# Zero-point fluctuations of an LC circuit and of transmission-line modes

The circuits of this section are taken to be lossless, linear and in their ground state. The zero-point amplitude $X_{\rm zpf}$ of an observable $X$ is its standard deviation in that state. The flux of a node is the time integral of its voltage against ground, and $e>0$ is the elementary charge.

## One oscillator

An inductance $L$ and a capacitance $C$ connect a node of flux $\Phi$ to ground. The Lagrangian $C\dot\Phi^2/2-\Phi^2/2L$ gives the conjugate charge $Q=C\dot\Phi$, and canonical quantisation gives

$$H=\frac{Q^2}{2C}+\frac{\Phi^2}{2L},\qquad [\Phi,Q]=i\hbar .$$

Define $\omega=1/\sqrt{LC}$ and $Z=\sqrt{L/C}$, and write

$$\Phi=\sqrt{\frac{\hbar Z}{2}}\,(a+a^\dagger),\qquad Q=-i\sqrt{\frac{\hbar}{2Z}}\,(a-a^\dagger).$$

The commutator requires $[a,a^\dagger]=1$. Since $Z/L=1/(ZC)=\omega$, the terms in $a^2$ and $a^{\dagger2}$ cancel and $H=\hbar\omega(a^\dagger a+\tfrac12)$. In the state annihilated by $a$, flux and charge have zero mean, and with $V=Q/C$

$$\Phi_{\rm zpf}=\sqrt{\frac{\hbar Z}{2}},\qquad Q_{\rm zpf}=\sqrt{\frac{\hbar}{2Z}},\qquad V_{\rm zpf}=\sqrt{\frac{\hbar\omega}{2C}}. \tag{1}$$

Thus $\Phi_{\rm zpf}Q_{\rm zpf}=\hbar/2$, and the capacitor and the inductor each hold a mean energy $\hbar\omega/4$.

In terms of the phase $\theta=2e\Phi/\hbar$ and the charge in Cooper pairs $n=Q/2e$,

$$\theta_{\rm zpf}=\sqrt{\frac{\pi Z}{R_Q}},\qquad n_{\rm zpf}=\sqrt{\frac{R_Q}{4\pi Z}}, \tag{2}$$

where $R_Q=h/(2e)^2$ equals 6.45 kΩ. An impedance above $R_Q$ therefore means $\theta_{\rm zpf}>\sqrt\pi$ and $n_{\rm zpf}<1/(2\sqrt\pi)$.

## A line reduced to three nodes

Consider a line of length $d$, open at both ends, with inductance $\ell$ and capacitance $c$ per unit length. Set $Z_0=\sqrt{\ell/c}$ and $v=1/\sqrt{\ell c}$. Divide the line into $N$ cells, each with a series inductance $L_s=\ell d/N$ and a ground capacitance $C_g=cd/N$ shared equally between its two end nodes. The node fluxes $\phi_0,\dots,\phi_N$ have the Lagrangian

$$\mathcal L=\frac{C_g}{2}\sum_{j=0}^{N}w_j\dot\phi_j^2-\frac{1}{2L_s}\sum_{j=1}^{N}(\phi_j-\phi_{j-1})^2, \tag{3}$$

with $w_0=w_N=\tfrac12$ and $w_j=1$ otherwise.

Take $N=2$ and substitute

$$(\phi_0,\phi_1,\phi_2)=\Phi_0\,(1,1,1)+\Phi_1\,(1,0,-1)+\Phi_2\,(1,-1,1).$$

Each pattern equals 1 at the left end, so $\Phi_m$ is the flux that mode $m$ contributes there. This convention fixes the mode impedance: using $\lambda\Phi_m$ as the coordinate would multiply it by $\lambda^2$ and leave the frequency and the node voltages unchanged. The cross terms in (3) cancel, leaving

$$\mathcal L=C_g\dot\Phi_0^2+\left(\frac{C_g}{2}\dot\Phi_1^2-\frac{\Phi_1^2}{L_s}\right)+\left(C_g\dot\Phi_2^2-\frac{4\Phi_2^2}{L_s}\right).$$

The uniform coordinate $\Phi_0$ has no restoring force. Its conjugate, the total charge, is conserved; we set it to zero, so that this coordinate contributes no voltage. The two brackets are independent LC oscillators. The fundamental has $C_1=C_g$ and $L_1=L_s/2$, whence

$$C_1=\frac{cd}{2},\qquad \omega_1=\frac{2\sqrt2\,v}{d},\qquad Z_1=\frac{Z_0}{\sqrt2},\qquad V_{1,\rm zpf}=\sqrt{\frac{\hbar\omega_1}{cd}}. \tag{4}$$

The voltage follows from (1) and is that at either end; the middle node is at rest in this mode. The alternating mode has $C_2=cd$ and $L_2=L_s/8$, so $\omega_2=4v/d$ and $Z_2=Z_0/4$. The ground state is a product over modes, so their variances add at an end node:

$$\langle V_{\rm end}^2\rangle=\frac{\hbar\omega_1}{cd}+\frac{\hbar\omega_2}{2cd}=2(1+\sqrt2)\,\frac{\hbar v}{cd^2}.$$

For $N=1$ the single oscillating pattern is $(1,-1)$, with mode capacitance $cd$. Three nodes thus form the smallest ladder of type (3) that has a mode of capacitance $cd/2$.

## Any number of cells, and the continuous line

The equations of motion of (3) are

$$L_sC_g\ddot\phi_j=\phi_{j+1}-2\phi_j+\phi_{j-1},$$

where the half-weighted ends are included by defining $\phi_{-1}=\phi_1$ and $\phi_{N+1}=\phi_{N-1}$. The patterns $u_j=\cos(m\pi j/N)$, with $m=0,\dots,N$, satisfy these conditions and oscillate at $\omega_m=2\sin(m\pi/2N)/\sqrt{L_sC_g}$. Their frequencies are distinct, so they diagonalise both sums in (3). The mode capacitance is $C_m=C_g\sum_jw_ju_j^2$, and the sum equals $N/2$ for $1\le m\le N-1$. For these modes, with $Z_m=1/(\omega_mC_m)$,

$$C_m=\frac{cd}{2},\qquad \omega_m=\frac{2Nv}{d}\sin\frac{m\pi}{2N},\qquad Z_m=\frac{Z_0}{N\sin(m\pi/2N)}. \tag{5}$$

Setting $N=2$ and $m=1$ recovers (4).

As $N\to\infty$ at fixed $m$, the pattern becomes $u_m(x)=\cos(m\pi x/d)$ and the sums become integrals:

$$C_m=c\int_0^d u_m^2\,\mathrm dx=\frac{cd}{2},\qquad \frac1{L_m}=\frac1\ell\int_0^d(\partial_xu_m)^2\,\mathrm dx=\frac{m^2\pi^2}{2\ell d}.$$

Mode $m\ge1$ of the open line, whose fundamental fits half a wavelength into $d$, is therefore an LC oscillator with

$$\boxed{\;\omega_m=\frac{m\pi v}{d},\qquad C_m=\frac{cd}{2},\qquad Z_m=\frac{2Z_0}{m\pi},\qquad V_{m,\rm zpf}=\sqrt{\frac{\hbar\omega_m}{cd}}\;} \tag{6}$$

Here $V_{m,\rm zpf}$ is the value at the ends; at position $x$ it is multiplied by $|\cos(m\pi x/d)|$. By (1), the mode flux and its conjugate charge have

$$\Phi_{m,\rm zpf}=\sqrt{\frac{\hbar Z_0}{m\pi}},\qquad Q_{m,\rm zpf}=\sqrt{\frac{m\pi\hbar}{4Z_0}}.$$

The three-node fundamental shares with (6) both its capacitance and its relation between end voltage and frequency. The difference lies in the frequency itself, which in (5) is that of (6) multiplied by

$$r=\frac{\sin(m\pi/2N)}{m\pi/2N}.$$

The impedance is accordingly multiplied by $1/r$, the flux amplitude by $1/\sqrt r$, and the charge and voltage amplitudes by $\sqrt r$. For three nodes $r=2\sqrt2/\pi$, or 0.900, and the end voltage of the fundamental lies 5.1 % below that of the continuous line.

## A junction-array superinductor

Let each series element be a Josephson junction of energy $-E_J\cos\delta_j$, with $\delta_j=2e(\phi_j-\phi_{j-1})/\hbar$, shunted by a capacitance $C_J$. As a premise of the model, the cosine is replaced by its expansion to second order, which gives $L_s=(\hbar/2e)^2/E_J$. We call the array a superinductor when $Z_0=\sqrt{L_s/C_g}$ exceeds $R_Q$.

The shunts add $(C_J/2)\sum_j(\dot\phi_j-\dot\phi_{j-1})^2$ to (3). This has the same form as the inductive sum, so the patterns and the $L_m$ are unchanged, while $C_m$ gains $C_JL_s/L_m$. Define $\omega_p=1/\sqrt{L_sC_J}$ and $g_m=1+\omega_m^2/\omega_p^2$, with $\omega_m$ the ladder frequency. Marking the array's quantities by a tilde,

$$\tilde C_m=g_mC_m,\qquad \tilde\omega_m=\frac{\omega_m}{\sqrt{g_m}},\qquad \tilde Z_m=\frac{Z_m}{\sqrt{g_m}},\qquad \tilde V_{m,\rm zpf}=\frac{V_{m,\rm zpf}}{g_m^{3/4}}. \tag{7}$$

The array therefore approaches (6) when $m\ll N$ and $\omega_m\ll\omega_p$.

As a model of an aluminium junction array, assume $N$ = 1000, $L_s$ = 2 nH, $C_g$ = 0.01 fF and $C_J$ = 40 fF. The results below belong to this model. The totals are $\ell d$ = 2 μH and $cd$ = 10 fF, and $Z_0$ = 14.1 kΩ exceeds $R_Q$. Further, $\omega_p/2\pi$ = 17.8 GHz and $g_1$ = 1.039. The table compares the fundamentals of the three-node ladder, the continuous line and the array at the same $\ell d$ and $cd$, using (1) and (2) for the amplitudes.

| Fundamental mode | Three nodes, (4) | Continuous line, (6) | Array, (5) and (7) |
|---|---|---|---|
| Frequency (GHz) | 3.18 | 3.54 | 3.47 |
| Capacitance (fF) | 5 | 5 | 5.20 |
| Impedance (kΩ) | 10 | 9.00 | 8.83 |
| $\theta_{\rm zpf}$ (rad) | 2.21 | 2.09 | 2.07 |
| $n_{\rm zpf}$ | 0.227 | 0.239 | 0.241 |
| End voltage $V_{\rm zpf}$ (μV) | 14.5 | 15.3 | 14.9 |

All three fundamentals have an impedance above $R_Q$. By (6), mode $m$ of a line has this property when $Z_0>m\pi R_Q/2$, a stronger condition than $Z_0>R_Q$. The second mode of the array, with $\tilde Z_2$ = 4.18 kΩ, already lies below $R_Q$.

Up to which mode does the array fluctuate like a continuous line? The plot shows the zero-point end voltage against $m$, drawn as a continuous variable, for the line, the ladder of 1000 cells without shunts and the array with $C_J$ = 40 fF, all at $\ell d$ = 2 μH and $cd$ = 10 fF. The ladder follows the $\sqrt m$ growth of the line until $m$ is comparable to $N$, but the array follows it only for the first few modes: its voltage passes through a maximum and is already falling where $\omega_m$ reaches $\omega_p$, near $m$ = 5.

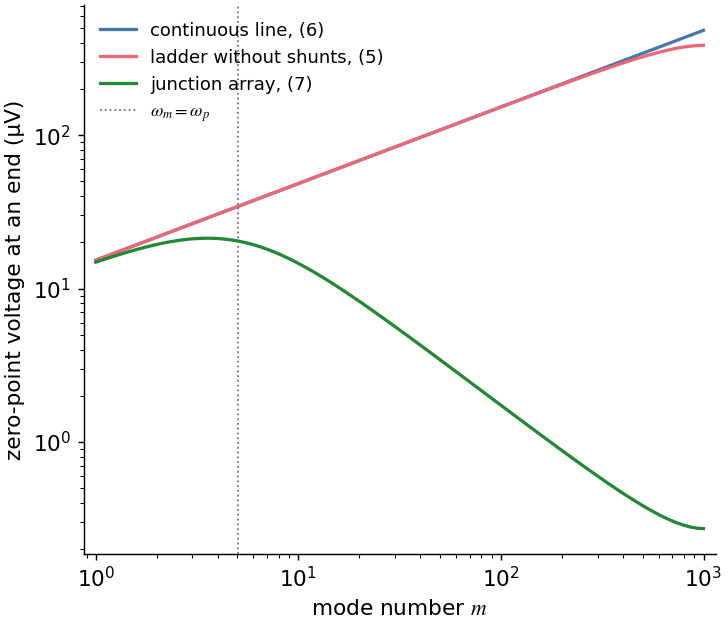

The phase drops across individual junctions follow from the inductive energy, which is $\tilde\omega_m\hbar/4$ for each of the $N$ oscillating modes. Equating the total to the mean of $\sum_j(\phi_j-\phi_{j-1})^2/2L_s$, and using $\tilde\omega_m<\omega_p$ from (7), gives

$$\frac1N\sum_{j=1}^N\langle\delta_j^2\rangle=\frac{\pi L_s}{NR_Q}\sum_{m=1}^N\tilde\omega_m<\frac{\pi}{R_Q}\sqrt{\frac{L_s}{C_J}}.$$

This bound is set by $C_J$, whereas $Z_0$ is set by $C_g$. In the model array the root-mean-square phase drop per junction, with all modes included, is thus below 0.330 rad, while the fundamental alone gives each end a phase amplitude of 2.07 rad.